# GW electron–phonon vertex of the $A_1'$ mode at K: a two-level model of graphene

## Problem

A nearest-neighbour honeycomb model of graphene is distorted by the $A_1'$ mode at K with amplitude $u$.

- **(a)** Derive the vertex of GW perturbation theory, its relation to the frozen-phonon derivative of a quasiparticle energy, and its static limit.
- **(b)** Reduce the lattice to two levels and find their self-energy.
- **(c)** Calculate the vertex from first-order orbitals and energies.
- **(d)** Solve the frozen-phonon problem in closed form and compare.
- **(e)** Take the static limit of the model.
- **(f)** Evaluate the results.

**Conventions.** The temperature is zero, the Fermi level lies at zero energy, and frequencies are measured in energy units. The spin index is dropped. The symbol $\partial$ means $d/du$ at fixed frequency $\omega$. A vertex $g$ is a matrix element per unit displacement; multiplication by the zero-point amplitude of the mode turns it into an energy. The self-energy is built once from the Kohn–Sham Green function, without self-consistency.

## Solution

### (a) General statement

Let the Kohn–Sham Hamiltonian $h$ have nondegenerate levels $\varepsilon_n\neq0$ and orbitals $|n\rangle$. Then

$$G(\omega)=\sum_n |n\rangle G_n\langle n|,\qquad G_n=\frac{1}{\omega-\varepsilon_n+i0^+\operatorname{sgn}\varepsilon_n},$$

$$\Sigma(\omega)=\frac{i}{2\pi}\int d\omega'\,e^{i\omega'0^+}\,G(\omega+\omega')\,W(\omega')\equiv iGW, \tag{1}$$

where $W$ is the screened interaction and the product is taken point by point in $(\mathbf r,\mathbf r')$.

The quasiparticle operator is $h+\Sigma(\omega)-V_{xc}$. Its derivative contains $\partial\Sigma=i\,\partial G\,W+iG\,\partial W$. GW perturbation theory at constant $W$ is defined by keeping the first term:

$$g^{GW}_{mn}(\omega)=g^{DFT}_{mn}+\langle m|\,i\,\partial G\,W-\partial V_{xc}\,|n\rangle,\qquad g^{DFT}_{mn}=\langle m|\partial h|n\rangle. \tag{2}$$

For a phonon of wave vector $\mathbf q$, the ket is $|n,\mathbf k\rangle$ and the bra is $\langle m,\mathbf k+\mathbf q|$.

Density functional perturbation theory (DFPT) supplies, with the phase choice $\langle n|\partial n\rangle=0$,

$$|\partial n\rangle=\sum_{m\ne n}|m\rangle\frac{g^{DFT}_{mn}}{\varepsilon_n-\varepsilon_m},\qquad \partial\varepsilon_n=g^{DFT}_{nn}.$$

The derivative of $G$ is therefore

$$\partial G=\sum_n\Big[\big(|\partial n\rangle\langle n|+|n\rangle\langle\partial n|\big)G_n+|n\rangle\langle n|\,\partial\varepsilon_n\,G_n^2\Big]. \tag{3}$$

Momentum conservation removes the double-pole term when $\mathbf q$ is not a reciprocal lattice vector. At $\mathbf q=0$ it must be kept.

**Frozen phonon.** Define the quasiparticle energy at each $u$ by the diagonal equation

$$E_n=\varepsilon_n+\langle n|\Sigma(E_n)-V_{xc}|n\rangle, \tag{4}$$

and suppose that $\Sigma$ is Hermitian near $\omega=E_n$. The displacement enters through $\varepsilon_n$, the two operators, the argument $E_n$, and the bra and ket. Differentiating and collecting the terms in $dE_n/du$ gives

$$\frac{dE_n}{du}=Z_n\big[g^{GW}_{nn}(E_n)+D_n+O_n\big], \tag{5}$$

$$Z_n^{-1}=1-\frac{d\Sigma_{nn}}{d\omega}\bigg|_{E_n},\qquad D_n=\langle n|iG\,\partial W|n\rangle,\qquad O_n=2\,\mathrm{Re}\,\langle\partial n|\Sigma-V_{xc}|n\rangle,$$

with $D_n$ and $O_n$ taken at $\omega=E_n$. Since $|\partial n\rangle$ is orthogonal to $|n\rangle$, the term $O_n$ vanishes if $\Sigma-V_{xc}$ is diagonal in the Kohn–Sham orbitals. Under that condition the diagonal vertex equals the frozen-phonon derivative up to the factor $Z_n$ and the $\partial W$ term $D_n$.

**Static limit.** When the pole energies of $W$ are sent to infinity at fixed $W(\omega=0)$, Eq. (1) becomes the sum of static screened exchange and the Coulomb hole:

$$\Sigma=-\rho(\mathbf r,\mathbf r')\,W(\mathbf r,\mathbf r';0)+\tfrac12\,\delta(\mathbf r-\mathbf r')\big[W(\mathbf r,\mathbf r';0)-v(\mathbf r,\mathbf r')\big].$$

Here $\rho$ is the density matrix of the occupied orbitals and $v$ is the bare interaction. The Coulomb hole has no derivative at constant $W$, so

$$i\,\partial G\,W\;\to\;-\partial\rho(\mathbf r,\mathbf r')\,W(\mathbf r,\mathbf r';0). \tag{6}$$

### (b) The two-level model

**Lattice.** The $A_1'$ mode is taken in its Kekulé pattern, which triples the unit cell. Each atom moves by $u$ along one of its bonds, towards its partner on that bond. To first order, one third of the bonds shorten by $2u$ and the others lengthen by $u$. Let the hopping matrix element be $-t$, and let $t$ fall by $\eta$ per unit increase of bond length. The two kinds of bond then have $t+2\eta u$ and $t-\eta u$.

In the six-atom cell each A site is a neighbour of all three B sites. With partners given the same index, the A–B block of the Hamiltonian at the centre of the reduced zone is

$$T=-(t-\eta u)\,J-3\eta u\,\mathbb 1,$$

where $J$ is the $3\times3$ matrix of ones. The vector $(1,1,1)$ gives the levels $\pm3t$. The two vectors orthogonal to it are the Bloch waves at K and K′. They are annihilated by $J$ and give the twofold levels $\pm\Delta$, with

$$\Delta=\gamma u,\qquad \gamma=3\eta.$$

For a small wave vector along the line through K and $\mathrm K'=-\mathrm K$, we adopt the Dirac form $\kappa\,\tau_z\sigma_x+\Delta\,\tau_x\sigma_x$. The Pauli matrices $\tau$ act on the valley and $\sigma$ on the sublattice, and $\kappa>0$ is the undistorted band energy. This operator commutes with $\sigma_x$, and the sector $\sigma_x=1$ is

$$h=\kappa\,\tau_z+\Delta\,\tau_x. \tag{7}$$

A single level has no orbital response, so two levels are the fewest that contain both terms of Eq. (3).

The levels of Eq. (7) are $\varepsilon_\pm=\pm\varepsilon$, with $\varepsilon=\sqrt{\kappa^2+\Delta^2}$, and the lower one is occupied. With $\cos\theta=\kappa/\varepsilon$ and $\sin\theta=\Delta/\varepsilon$, the orbitals are

$$|+\rangle=\begin{pmatrix}\cos\frac\theta2\\ \sin\frac\theta2\end{pmatrix},\qquad |-\rangle=\begin{pmatrix}-\sin\frac\theta2\\ \cos\frac\theta2\end{pmatrix}.$$

At $u=0$ they are a conduction state of valley K and a valence state of valley K′, joined by a phonon of zone-corner wave vector. At $u\ne0$ the same mode is a $\mathbf q=0$ mode of the tripled cell.

**Interaction.** Assume that $W$ has the same value for all pairs of points and is screened by one external mode of energy $\Omega$:

$$W(\omega)=v+\lambda\left[\frac1{\omega-\Omega+i0^+}-\frac1{\omega+\Omega-i0^+}\right],\qquad \lambda=\frac{s\Omega}{2}.$$

Its static value is $W_0=v-s$, with $0<s<v$. To give the model a $\partial W$ term, assume $s=s_0-\beta\Delta^2$ with $v$ and $\Omega$ fixed. Assume also

$$V_{xc}=-\frac v2+\xi\,\Delta\,\tau_x,$$

so that $\xi$ is the fraction of the DFT vertex that comes from exchange and correlation.

**Self-energy.** Because $W$ is a scalar, $\Sigma$ is diagonal in the Kohn–Sham orbitals and does not mix the two $\sigma_x$ sectors. Close the contour of Eq. (1) in the upper half plane. The pole of $W$ at $\omega'=-\Omega$ contributes $\lambda/(\omega-\varepsilon_n-\Omega)$ for each level. The pole of $G$ contributes $-W(\varepsilon_n-\omega)$ for the occupied level. With $A=\varepsilon+\Omega$, the eigenvalues of $\Sigma$ are

$$S_+(\omega)=\frac{\lambda}{\omega-A},\qquad S_-(\omega)=-v+\frac{\lambda}{\omega+A}. \tag{8}$$

Their difference is

$$W_{\rm eff}(\omega)\equiv S_+-S_-=v-\frac{s\,\Omega A}{A^2-\omega^2}. \tag{9}$$

We work at $|\omega|<A$, where both eigenvalues are real.

### (c) The vertex from first-order quantities

Since $\partial h=\gamma\tau_x$, the DFT vertices are

$$g^{DFT}_{+-}=\gamma\cos\theta,\qquad g^{DFT}_{\pm\pm}=\pm\gamma\sin\theta.$$

The first-order orbitals and energies follow:

$$|\partial\pm\rangle=\pm\frac{\gamma\cos\theta}{2\varepsilon}\,|\mp\rangle,\qquad \partial\varepsilon_\pm=\pm\gamma\sin\theta.$$

Equation (3) then gives

$$(\partial G)_{+-}=\gamma\cos\theta\,\frac{G_+-G_-}{2\varepsilon},\qquad (\partial G)_{\pm\pm}=\pm\gamma\sin\theta\;G_\pm^2.$$

The orbital response fills the off-diagonal elements, and the level shifts fill the diagonal ones.

The frequency integral turns $G_\pm$ into $S_\pm$. It turns $G_+^2=dG_+/d\varepsilon_+$ into $dS_+/d\varepsilon_+=\lambda/(\omega-A)^2$. Subtracting $\partial V_{xc}=\xi\gamma\tau_x$ in Eq. (2) yields

$$\boxed{g^{GW}_{+-}(\omega)=\gamma\cos\theta\left[1-\xi+\frac{W_{\rm eff}(\omega)}{2\varepsilon}\right]} \tag{10}$$

$$\boxed{g^{GW}_{++}(\omega)=\gamma\sin\theta\left[1-\xi+\frac{\lambda}{(\omega-A)^2}\right]} \tag{11}$$

In the undistorted lattice $\theta=0$, so the diagonal vertex vanishes. Because $W_{\rm eff}$ is even in $\omega$, the intervalley vertex has the same value at the two Kohn–Sham energies $\omega=\pm\kappa$. There $A^2-\omega^2=\Omega(\Omega+2\kappa)$, and

$$\frac{g^{GW}_{+-}}{g^{DFT}_{+-}}=1-\xi+\frac{W_0}{2\kappa}+\frac{s_0}{2(\Omega+2\kappa)}. \tag{12}$$

### (d) Comparison with the frozen phonon

**Off-diagonal element.** The projectors on the two levels are $\tfrac12(1\pm h/\varepsilon)$. At any frozen $u$, therefore,

$$\Sigma=\frac{S_++S_-}{2}+\frac{W_{\rm eff}}{2\varepsilon}\,h.$$

In the fixed valley basis, the element of $h+\Sigma-V_{xc}$ between K and K′ is $\Delta\,[1-\xi+W_{\rm eff}/2\varepsilon]$. Its derivative at $u=0$ is $\gamma\,[1-\xi+W_{\rm eff}/2\kappa]$, which is Eq. (10) at $\theta=0$. No $\partial W$ term appears, because $\partial s=0$ at $u=0$.

**Diagonal element.** For the upper level, Eq. (4) reads

$$E_+=B+\frac{\lambda}{E_+-A},\qquad B=\varepsilon+\frac v2-\xi\,\frac{\Delta^2}{\varepsilon}.$$

This is a quadratic equation. For $A>B$, the root that tends to $B$ as $\lambda\to0$ and its weight are

$$E_+=\frac{A+B-R}{2},\qquad Z=\frac12\left(1+\frac{A-B}{R}\right),\qquad R=\sqrt{(A-B)^2+4\lambda}. \tag{13}$$

The lower level has $E_-=-E_+$. Direct differentiation of Eq. (13) gives

$$\frac{dE_+}{du}=Z\,\partial B+(1-Z)\,\partial A-\frac{\partial\lambda}{R}.$$

The three derivatives are

$$\partial A=\gamma\sin\theta,\qquad \partial B=\gamma\sin\theta\,\big[1-\xi(1+\cos^2\theta)\big],\qquad \partial\lambda=-\beta\,\Omega\,\gamma\Delta.$$

Hence

$$\frac{dE_+}{du}=\gamma\sin\theta\,\big[1-Z\xi(1+\cos^2\theta)\big]-\frac{\partial\lambda}{R}. \tag{14}$$

Now evaluate the terms of the general formula (5) separately. Equation (8) gives $Z^{-1}=1+\lambda/(E_+-A)^2$, so Eq. (11) becomes

$$g^{GW}_{++}(E_+)=\gamma\sin\theta\,(Z^{-1}-\xi).$$

The $\partial W$ term comes from varying $\lambda$ in $S_+$. The orbital term comes from $\langle-|\Sigma-V_{xc}|+\rangle=-\xi\Delta\cos\theta$. They are

$$D_+=\frac{\partial\lambda}{E_+-A},\qquad O_+=-\xi\gamma\sin\theta\cos^2\theta.$$

Equation (13) implies $Z/(E_+-A)=-1/R$. Therefore

$$Z\big[g^{GW}_{++}+D_++O_+\big]=\gamma\sin\theta\,(1-Z\xi)-\frac{\partial\lambda}{R}-Z\xi\gamma\sin\theta\cos^2\theta,$$

which equals Eq. (14). The model thus reproduces Eq. (5) term by term, with three consequences.

1. The term $O_+$ vanishes for $\xi=0$. It also vanishes at the Dirac point, $\kappa\to0$ with $u\ne0$. In both cases $V_{xc}$ commutes with $h$, and $dE_+/du=Z\,(g^{GW}_{++}+D_+)$.
2. For $\xi=\beta=0$, the frozen-phonon slope is $Zg^{GW}_{++}=g^{DFT}_{++}$. The double-pole term of $\partial G$ cancels the factor $Z$.
3. A $\partial G$ built from the first-order orbitals without the level shifts would lose the last term of Eq. (11). The slope would then be too low by $(1-Z)\gamma\sin\theta$ for $u>0$.

### (e) Static limit of the model

Let $\Omega\to\infty$ at fixed $v$ and $s$. Equation (8) gives $S_+\to-s/2$ and $S_-\to-W_0-s/2$, so

$$\Sigma\to-W_0\,\rho-\frac s2,\qquad \rho=|-\rangle\langle-|.$$

These are the screened exchange and the Coulomb hole. In the same limit $W_{\rm eff}\to W_0$, $\lambda/(\omega-A)^2\to0$ and $Z\to1$. Equations (10) and (11) become

$$g^{GW}_{+-}\to\gamma\cos\theta\left[1-\xi+\frac{W_0}{2\varepsilon}\right],\qquad g^{GW}_{++}\to\gamma\sin\theta\,(1-\xi). \tag{15}$$

Independently, the first-order orbitals give

$$-W_0\,\partial\rho=\frac{W_0\,\gamma\cos\theta}{2\varepsilon}\,\big(|+\rangle\langle-|+|-\rangle\langle+|\big).$$

This matrix has no diagonal part, and its off-diagonal element is the $W_0$ term of Eq. (15). The static vertex correction is the derivative of screened exchange minus $\partial V_{xc}$, as Eq. (6) states.

### (f) Numbers

All of the following parameters are assumed, so the results belong to the model:

- hopping slope $\eta$ = 5 eV/Å and band energy $\kappa$ = 1 eV;
- bare interaction $v$ = 2 eV and mode energy $\Omega$ = 6 eV;
- screening parameters $s_0$ = 1.2 eV and $\beta$ = 0.1 eV⁻¹;
- exchange-correlation fraction $\xi$ = 0.05.

**Intervalley vertex at $u=0$.** Here $\gamma$ = 15 eV/Å, $W_0$ = 0.800 eV and $W_{\rm eff}(\pm\kappa)$ = 0.950 eV.

| Treatment | $g_{+-}$ (eV/Å) | Ratio to DFT |
|---|---|---|
| DFT | 15.00 | 1 |
| Static screened exchange, Eq. (15) | 20.25 | 1.350 |
| Dynamic GW at $\omega=\pm\kappa$, Eq. (12) | 21.38 | 1.425 |
| Unscreened exchange, $s\to0$ | 29.25 | 1.950 |

The dynamic vertex lies between the static and the unscreened one, because $W_0<W_{\rm eff}(\pm\kappa)<v$. It exceeds the DFT vertex because $W_{\rm eff}/2\kappa>\xi$ for these parameters.

**Diagonal vertex at $u$ = 0.05 Å.** Here $\Delta$ = 0.750 eV, $\varepsilon$ = 1.25 eV and $\lambda$ = 3.43 eV². The values $A$ = 7.25 eV and $B$ = 2.23 eV satisfy $A>B$. Equation (13) gives $E_+$ = 1.618 eV and $Z$ = 0.9024.

| Quantity | Value (eV/Å) |
|---|---|
| $g^{DFT}_{++}$ | 9.000 |
| $(i\,\partial G\,W)_{++}$ at $E_+$ | 0.974 |
| $-(\partial V_{xc})_{++}$ | -0.450 |
| Their sum, $g^{GW}_{++}(E_+)$ | 9.524 |
| $D_+$ | 1.199 |
| $O_+$ | -0.288 |
| $Z\,(g^{GW}_{++}+D_++O_+)$, Eq. (5) | 9.416 |
| Closed-form slope, Eq. (14) | 9.416 |
| Central difference of the roots of Eq. (4), step 0.0001 Å | 9.416 |

The last three rows agree. The constant-$W$ vertex multiplied by $Z$ gives 8.594 eV/Å. The remainder of the frozen-phonon slope consists of $ZD_+$ = 1.082 eV/Å from the change of screening and $ZO_+$ = -0.260 eV/Å from the rotation of the orbitals.

The frozen-phonon slope is compared below with the constant-$W$ vertex as a function of $u$, each measured from $g^{DFT}_{++}$, with $\kappa$ = 1 eV, $\xi$ = 0.05, $\beta$ = 0.1 eV⁻¹ and the other parameters as listed above. The vertex $g^{GW}_{++}$ lies above the DFT value, but the factor $Z$ brings it below, and $Zg^{GW}_{++}$ falls increasingly short of the slope as $u$ grows. Adding the screening term $ZD_+$ slightly overshoots the slope, and the remaining gap is closed by the negative orbital term $ZO_+$.

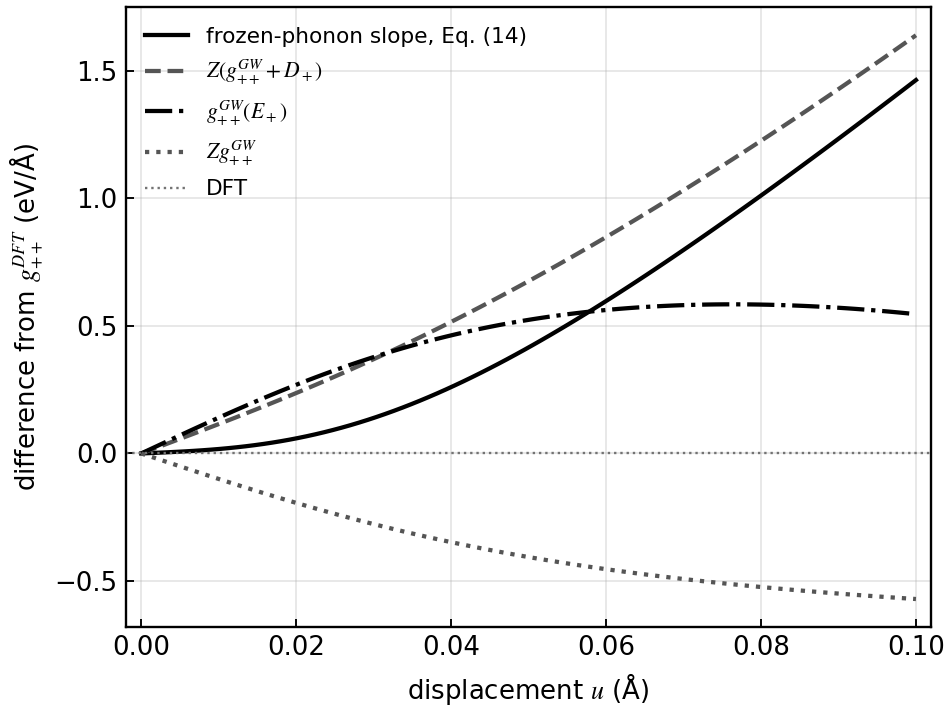

